# One hydrogen atom on graphene: how the zero mode scales

**Student:** One hydrogen atom lands on a large sheet, and I am told a state appears at exactly zero energy. Why should one atom fix a level so sharply?

**Lecturer:** Because the argument counts equations. Take one $p_z$ orbital per carbon, hopping $t$ between nearest neighbours, and energies measured from the carbon $p_z$ level. Electron repulsion is off for now. Neighbours belong to opposite sublattices, A and B, with $N$ sites each. Suppose hydrogen removes $n_A$ and $n_B$ orbitals, with $n_A\ge n_B$. A zero-energy state on B must make the hopping sum vanish at every remaining A site. That is $N-n_A$ linear equations for $N-n_B$ amplitudes, so at least $n_A-n_B$ independent solutions exist. Exchanging A and B gives the general bound: at least $|n_A-n_B|$ zero modes per spin.

**Student:** "At least" is weak. Could one hydrogen give five?

**Lecturer:** Not on a flake whose clean lattice has no zero mode. Write the hopping from B to A as $tT$, with $T$ an invertible $N\times N$ matrix. Removing one A site deletes one row. The remaining $N-1$ rows are independent, so there is one solution on B and none on A.

**Student:** And which flake has an invertible $T$? Edges can carry states of their own.

**Lecturer:** I choose a model without edges: $L\times L$ unit cells with opposite sides joined, hence $2L^2$ carbons. With phases $k_1,k_2$ in multiples of $2\pi/L$, $T$ has the eigenvalues
$$f(k)=1+e^{ik_1}+e^{ik_2}.$$
These vanish when $e^{ik_1}$ and $e^{ik_2}$ are the two complex cube roots of 1. If $L$ is not a multiple of 3, the grid misses those points and $T$ is invertible. We take $L=$ 100, which is 20000 carbons.

## Which ratios matter

**Student:** Hydrogen does not delete an orbital. It bonds to it.

**Lecturer:** Then keep the hydrogen orbital. Give it energy $\varepsilon_H$ and hopping $V$ to the carbon beneath, site 0 on A. The signs of $t$ and $V$ do not matter, since reversing all amplitudes on B and on hydrogen reverses both. With a repulsion $U$ for two electrons on one site, the inputs are four energies and one integer. A level $E$ must therefore obey
$$\frac{E}{t}=\Phi\!\left(\frac{V}{t},\frac{\varepsilon_H}{t},\frac Ut,L\right).$$
The bond length cannot enter, because no other length is available to cancel its dimension.

**Student:** So four knobs. Does the zero mode need $V\to\infty$, where the orbital is really gone?

**Lecturer:** No. At $U=0$ and $\varepsilon_H=0$, hydrogen neighbours an A site, so it counts as a B site. There are $N+1$ B-type amplitudes and $N$ equations: one zero mode for every $V\neq0$. The deletion picture and the bonding picture have the same imbalance of one. What $V$ changes is where the state lives.

## The hybridisation $V$

**Student:** Show me where it lives.

**Lecturer:** The zero condition on A is $tT\psi_B+V\psi_H e_0=0$, where $e_0$ is 1 on site 0 and 0 elsewhere. So $\psi_B=-(V/t)\,\psi_H\,T^{-1}e_0$. Its squared norm contains
$$\sigma_L=\left[(TT^\dagger)^{-1}\right]_{00}=\frac1{L^2}\sum_k\frac1{|f(k)|^2}.$$
Normalising gives the weight on hydrogen:
$$w=\frac1{1+g^2\sigma_L},\qquad g=\frac Vt .$$
For small $g$, $w\approx1-g^2\sigma_L$: the state is a hydrogen orbital with a faint tail. For large $g$, $w\approx1/(g^2\sigma_L)$: it has moved into the carbon lattice. Half the weight is on hydrogen at
$$V^*=\frac{t}{\sqrt{\sigma_L}} .$$

**Student:** A double sum over the whole grid is not a number I can feel.

**Lecturer:** One of the sums can be done. Put $k_1=2\pi n/L$ and $r_n=2\cos(\pi n/L)$, so that $1+e^{ik_1}=r_ne^{i\pi n/L}$. For $|r_n|<1$, expand $1/|f|^2$ in powers $e^{imk_2}$; the coefficients are $(-r_n)^{|m|}/(1-r_n^2)$ times a phase. Averaging over $k_2$ keeps the $m$ that are multiples of $L$, and a geometric series remains:
$$\sigma_L=\frac{1}{L}\sum_{n=0}^{L-1}\frac{1}{1-r_n^2}\,\frac{1+P_n}{1-P_n},\qquad P_n=(-1)^{L+n}r_n^L .$$
For $|r_n|>1$, expanding in $1/r_n$ leads to the same expression. For our flake $\sigma_L=$ 1.89.

Now set the assumed model values $t=$ 2.7 eV and $V=$ 5.4 eV. The crossover is at $V^*=$ 1.96 eV, below the assumed $V$, and hydrogen keeps a weight $w=$ 0.117.

The plot below shows the weights on hydrogen and on carbon against $V/V^*$, with $\varepsilon_H=0$ and $U=0$. In this ratio the curves are the same for every $L$ with invertible $T$, because $g^2\sigma_L=(V/V^*)^2$. They cross at $V=V^*$, and our flake, at $V/V^*=$ 2.75, lies on the carbon side.

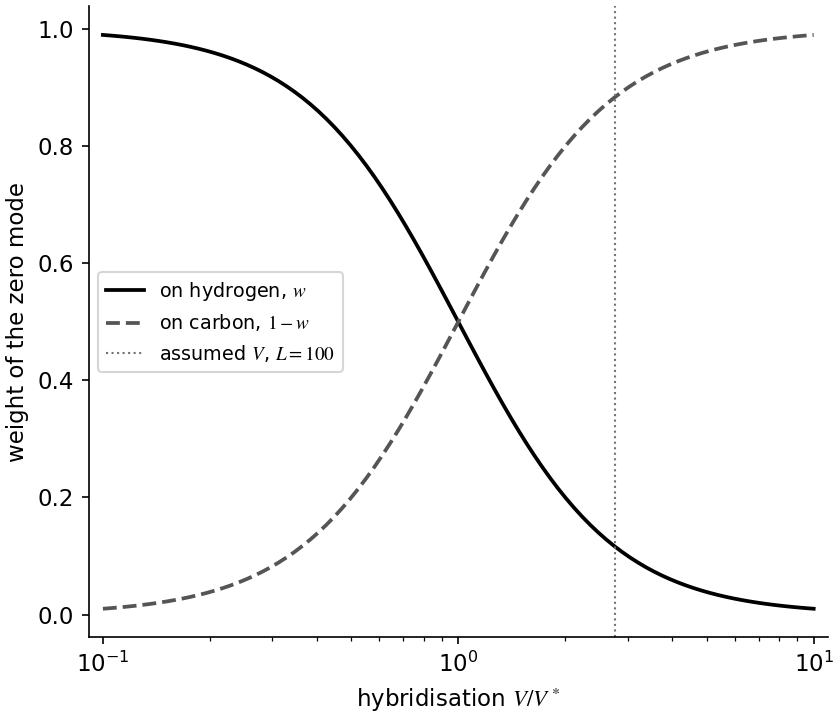

**Student:** If most of the state is on carbon, in what sense is the carbon orbital under hydrogen "removed"?

**Lecturer:** Eliminate the lattice amplitudes from the full equation. With $G$ the clean lattice's Green function at site 0,
$$E-\varepsilon_H=V^2G(E),\qquad G(E)=\frac1{L^2}\sum_k\frac{E}{E^2-t^2|f|^2}.$$
At fixed $E$ and $V\to\infty$ this becomes $G(E)=0$. By Cramer's rule $G$ is the determinant of $E-H$ without site 0 divided by the full determinant, so its zeros are levels of the lattice with that site deleted.

**Student:** Then two levels have gone missing.

**Lecturer:** They have moved out. The average of $|f|^2$ is 3, so at large $E$ we have $G\approx1/E+3t^2/E^3$. With $\varepsilon_H=0$ this gives $E^2\approx V^2+3t^2$, or
$$E\approx\pm\left(V+\frac{3}{2}\,\frac{t^2}{V}\right).$$
These are the bonding and antibonding levels of the C–H pair. The bonding one holds two electrons.

## The size $L$

**Student:** Surely a big enough flake is just infinite, and $L$ drops out.

**Lecturer:** Look at $\sigma_L$ near a zero of $f$. With $q$ the distance from that zero in $(k_1,k_2)$,
$$|f|^2\approx q_1^2+q_2^2-q_1q_2 .$$
The sum becomes $\int d^2q/[(2\pi)^2|f|^2]$. In polar coordinates the angular integral is
$$\int_0^{2\pi}\frac{d\theta}{1-\cos\theta\sin\theta}=\frac{4\pi}{\sqrt3},$$
and the radial one is $\int dq/q$. It is cut off below at a distance proportional to $1/L$, where the first grid points sit, and above at a fixed distance. Two such zeros give
$$\sigma_L=b\ln L+O(1),\qquad b=\frac{2}{\sqrt3\,\pi}.$$
So $L$ never drops out; it enters through a logarithm.

**Student:** I distrust a logarithm with an unknown constant beside it.

**Lecturer:** Take a difference, and the constant cancels. From $L=$ 100 to $L=$ 400, the finite sum grows by 0.513. The law predicts $b\ln4=$ 0.510.

**Student:** What does the growth do to the state?

**Lecturer:** It thins out near the hydrogen. In the deletion limit, $\psi_B\propto u=T^{-1}e_0$. The three neighbours of site 0 have equal amplitudes, since the map $(k_1,k_2)\to(k_2-k_1,-k_1)$ permutes their Fourier sums. The equation $Tu=e_0$ makes the amplitudes add to 1, so each is $1/3$. The three sites together hold the share
$$s=\frac{3\,(1/3)^2}{\sigma_L}=\frac1{3\sigma_L}.$$
That is 0.176 here. With the assumed finite $V$ it is $(1-w)/(3\sigma_L)=$ 0.156.

**Student:** So on a larger flake the share goes to zero, and the mode is not bound at all?

**Lecturer:** It goes to zero as $1/\ln L$, so it has no normalisable limit on the infinite lattice. But the decay is slow. To halve $s$ you must double $\sigma_L$, and by the logarithmic law that multiplies $L$ by $e^{\sigma_L/b}=$ 170.

For weak bonding the same logarithm sets a crossover size. Solving $g^2\sigma_L=1$ for $V\ll t$ gives
$$L_V\propto\exp\!\left(\frac{\sqrt3\,\pi}{2}\,\frac{t^2}{V^2}\right).$$
Below $L_V$ the state is mainly on hydrogen, above it mainly on carbon.

## The hydrogen level $\varepsilon_H$

**Student:** You have been setting $\varepsilon_H=0$. Nothing makes a hydrogen orbital line up with a carbon one.

**Lecturer:** Correct, and a nonzero $\varepsilon_H$ breaks the counting argument, which needs equal site energies. The level moves. Take $\varepsilon_H>0$; the other sign mirrors it. Expanding $G$ for small $E$, with $\tau_L=L^{-2}\sum_k|f|^{-4}$, gives
$$E\left(1+g^2\sigma_L+g^2\tau_L\frac{E^2}{t^2}\right)\approx\varepsilon_H .$$
Hence
$$E\approx w\,\varepsilon_H\left[1-w\,g^2\tau_L\left(\frac{w\,\varepsilon_H}{t}\right)^2\right].$$
The leading shift is the hydrogen level times the hydrogen weight.

**Student:** And for a large $\varepsilon_H$? It cannot keep rising in proportion.

**Lecturer:** It is trapped below the lowest positive level of the clean flake, $E_1$, because adding one orbital interlaces the new levels with the old. For $L>4$ with $L-1$ a multiple of 3, the grid points nearest the zeros of $f$ give
$$E_1=t\left|1+2\cos\!\left[\frac{2\pi}{3}\left(1-\frac{1}{L}\right)\right]\right|\approx\frac{2\pi t}{\sqrt3\,L}.$$
There are three such points around each zero, six in all. Near $E_1$ each contributes $1/[2L^2(E-E_1)]$ to $G$. So for $\varepsilon_H\to\infty$ at fixed $L$,
$$E\approx E_1-\frac{3}{\varepsilon_H}\left(\frac{V}{L}\right)^2.$$
The two leading forms, $w\varepsilon_H$ and $E_1$, meet at
$$\varepsilon^*=\frac{E_1}{w}.$$

**Student:** Put our flake on that map.

**Lecturer:** Here $E_1=$ 98.5 meV and $\varepsilon^*=$ 0.845 eV. Assume $\varepsilon_H=$ 0.2 eV, which lies below the crossover. The linear law gives $E=$ 23.3 meV.

**Student:** You dropped the correction and never evaluated $\tau_L$.

**Lecturer:** I can bracket the level instead. In the full equation, $1/(|f|^2-E^2/t^2)$ is at least $1/|f|^2$, so $E\le w\varepsilon_H$. It is also at most $1/|f|^2$ divided by $1-E^2/E_1^2$, so
$$E\ge\frac{\varepsilon_H}{1+g^2\sigma_L/(1-w^2\varepsilon_H^2/E_1^2)} .$$
The lower bound is 22.2 meV. The level lies between the two.

**Student:** If I enlarge the flake at this fixed $\varepsilon_H$, do I stay in the linear regime?

**Lecturer:** No. $E_1$ falls as $1/L$ while $1/w$ grows as a logarithm, so $\varepsilon^*$ drops. Continuing $\sigma_L$ from our flake with the slope $b$, and using the large-$L$ form of $E_1$, the condition $\varepsilon^*=\varepsilon_H$ is met near $L=$ 540. On flakes well beyond that size the level sits close under $E_1$.

## The repulsion $U$

**Student:** One hydrogen leaves an odd number of electrons. Of course there is a spin. What does a theorem add?

**Lecturer:** Oddness permits $1/2$, $3/2$, $5/2$ and so on. Lieb's theorem selects one. Its conditions are a connected bipartite lattice, equal site energies, the same $U>0$ on every site, and one electron per site. The ground-state spin is then half the sublattice imbalance. In the deletion limit this reads
$$S=\frac{|n_A-n_B|}{2},$$
with the electrons counted on the *remaining* sites. One hydrogen gives $S=1/2$. Two on the same sublattice give $S=1$, two on opposite ones $S=0$, provided the lattice stays connected.

**Student:** Does it stay connected with one site gone?

**Lecturer:** Yes. Any two neighbours of the missing site share a hexagon with it, and you can walk round the other side.

**Student:** If $S$ is the same for every $U>0$, there is nothing left to scale.

**Lecturer:** The spin does not scale; the energies do. Start with $U\to0$ at fixed $L$, and write the interaction as $U\sum_i(n_{i\uparrow}-\tfrac{1}{2})(n_{i\downarrow}-\tfrac{1}{2})$, which at fixed electron number differs from $U\sum_i n_{i\uparrow}n_{i\downarrow}$ by a constant. The filled negative levels give density $(1-\psi_i^2)/2$ per spin, where $\psi$ is the normalised zero mode. Adding the zero mode's occupation $n_{0s}$ for spin $s$ leaves
$$\langle n_{is}\rangle-\tfrac{1}{2}=\psi_i^2\left(n_{0s}-\tfrac{1}{2}\right).$$
To first order the energy is $+Up/4$ for an empty or doubly filled zero mode and $-Up/4$ for a singly filled one, with $p=\sum_i\psi_i^4$. The charging gap is therefore
$$\Delta=E_{\rm empty}+E_{\rm double}-2E_{\rm single}=Up .$$

**Student:** And $p$ depends on the size too?

**Lecturer:** The three neighbours alone give $p\ge s^2/3$, which is 0.0103 here. From above, $|u_i|$ cannot exceed the grid average of $1/|f|$, which stays finite because $1/q$ is integrable in two dimensions. So $p$ is at most a constant over $\sigma_L$, and $\Delta/U$ vanishes as $L\to\infty$.

**Student:** Now the other end, $U\gg t$.

**Lecturer:** Charges freeze, one per site, and the bonds exchange spins. For an isolated bond the singlet energy is the lower eigenvalue of $\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix}$ and the triplet energy is zero. The splitting is
$$J=\sqrt{\left(\frac U2\right)^2+4t^2}-\frac U2 .$$
For small $U$ it is $2t-U/2$; for large $U$ it is $(4t^2/U)(1-4t^2/U^2)$. The leading forms $2t$ and $4t^2/U$ cross at $U^*=2t$, or 5.40 eV with the assumed hopping. On the lattice, second order in $t/U$ puts the exchange $4t^2/U$ on every bond, so all spin energies scale with that one quantity.

**Student:** Then I can keep the whole study on one page.

**Lecturer:** Here it is, with the model's numbers for $L=$ 100. The first three rows have $U=0$, the first two also $\varepsilon_H=0$.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $V$ | $w\approx1-g^2\sigma_L$ | $w\approx1/(g^2\sigma_L)$ | $V^*=$ 1.96 eV |
| $L$, for $V\ll t$ | mainly on H | $w\approx\sqrt3\,\pi(t/V)^2/(2\ln L)$ | $L_V\propto e^{(\sqrt3\pi/2)(t/V)^2}$ |
| $\varepsilon_H$ | $E\approx w\varepsilon_H$ | $E\approx E_1-3(V/L)^2/\varepsilon_H$ | $\varepsilon^*=$ 0.845 eV |
| $U$ | $\Delta\approx Up$ | $J\approx4t^2/U$ | isolated bond: $U^*=$ 5.40 eV |

**Student:** So the count of zero modes has no scale in it, but the weight, the position and the charging gap of the mode do.

**Lecturer:** Yes. The imbalance guarantees at least one zero mode, and the invertible $T$ makes it exactly one. The weight and the charging gap carry the logarithm through $\sigma_L$, and the level's position also carries the $1/L$ of the clean flake's spacing.